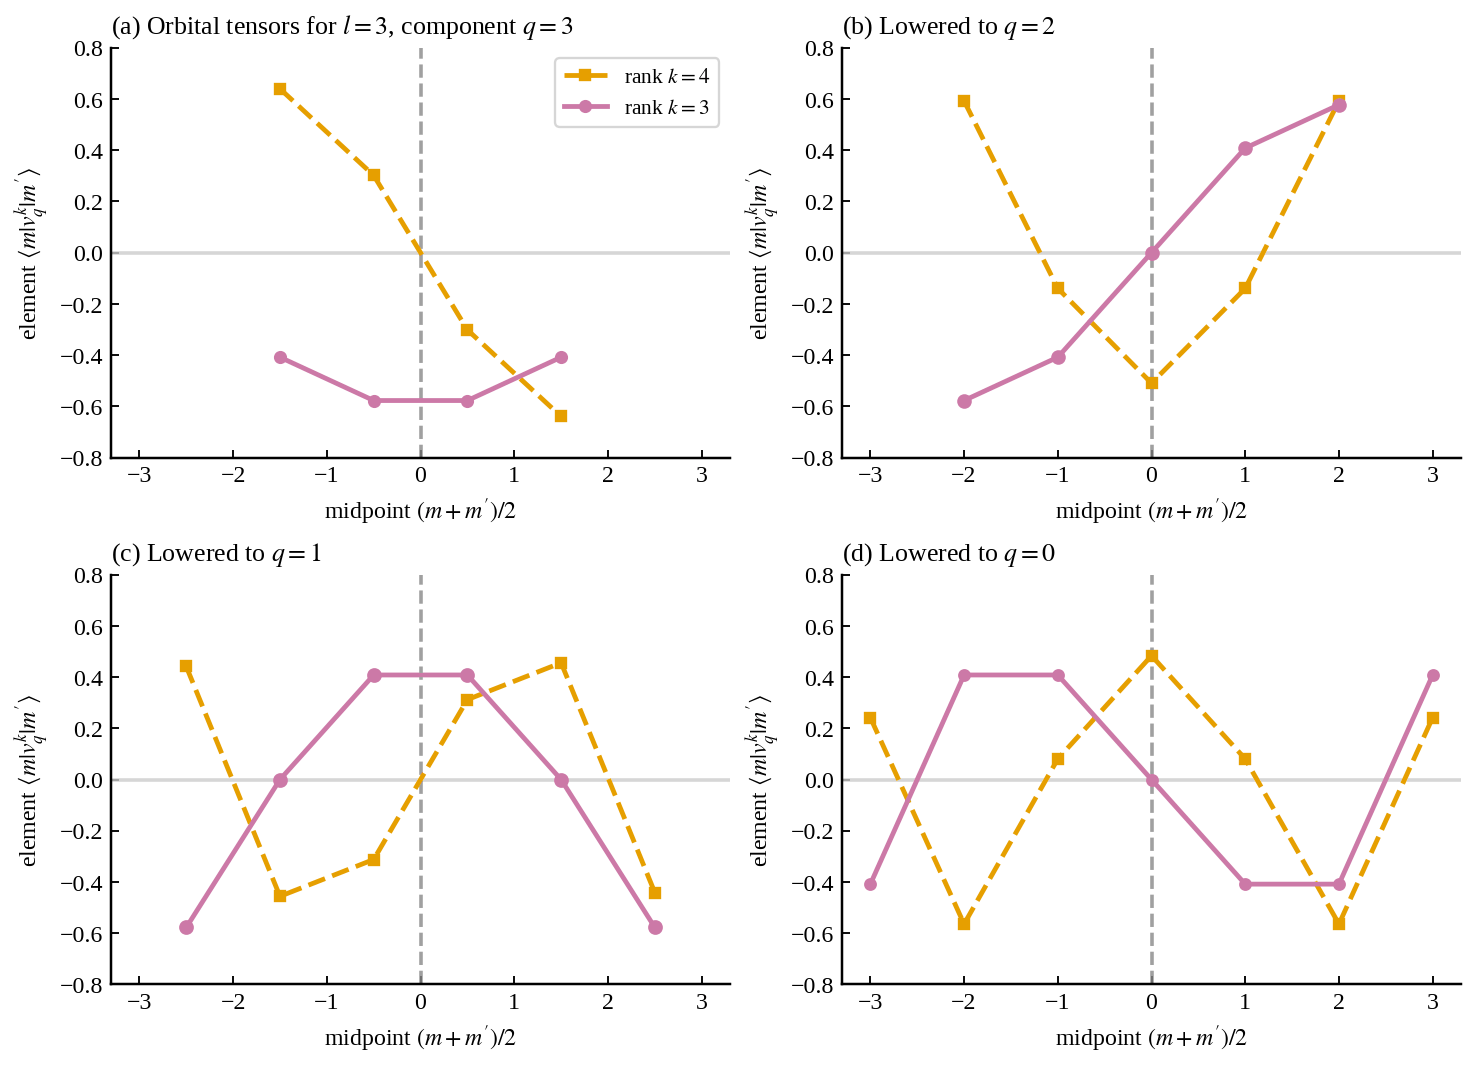

You can get both from this figure: a decision by folding it, and a number by subtracting neighbouring points.

Each curve belongs to a matrix $v^k_q$ that takes an f orbital $m'$ to $m=m'+q$, and lists every element that connects such a pair. The matrices are built with ladder operators, starting from $q=k$ and stepping down.

**The decision: is the rank $k$ odd or even?** Cover the legend and take the solid pink curve in (c). Fold the panel along the dashed vertical line. Write $+1$ if the points land on each other, $-1$ if they land at opposite heights. Multiply by $(-1)^q$, and you have $(-1)^k$. Now do the same in (b): the fold gives the other answer, but so does $(-1)^q$, and the product survives.

**Why does the fold change at each step?** Lowering is a commutator with $J_-$, so each new element is a weighted difference of two old ones, half a unit to the right and left of it. It works like a derivative, which turns even functions into odd ones and back.

**The number.** Let's predict the dashed orange curve at midpoint 0 in (b). There $m=1$, $m'=-1$, and both ladder weights are $\sqrt{12-2}=\sqrt{10}$. The step from $q=3$ to $q=2$ for $k=4$ is normalised by $\sqrt{20-6}=\sqrt{14}$. In (a), the orange points beside the dashed line are at about $+0.3$ (left) and $-0.3$ (right), so

$$\sqrt{\tfrac{10}{14}}\,(-0.3-0.3)\approx-0.5 .$$

Check that against (b). For pink, the same two neighbours in (a) are equal, so you know where its point must sit without any arithmetic.

**What the decision buys you.** Let the matrix act on the orbits of all the electrons in the shell, leaving spins alone. Acting on a $^1S$ pair, it could only make a singlet pair with $L=k$. The Pauli principle forbids that for two electrons in the same shell when $k$ is odd. So your fold also tells you which operator can break a $^1S$ pair: orange can, pink can't.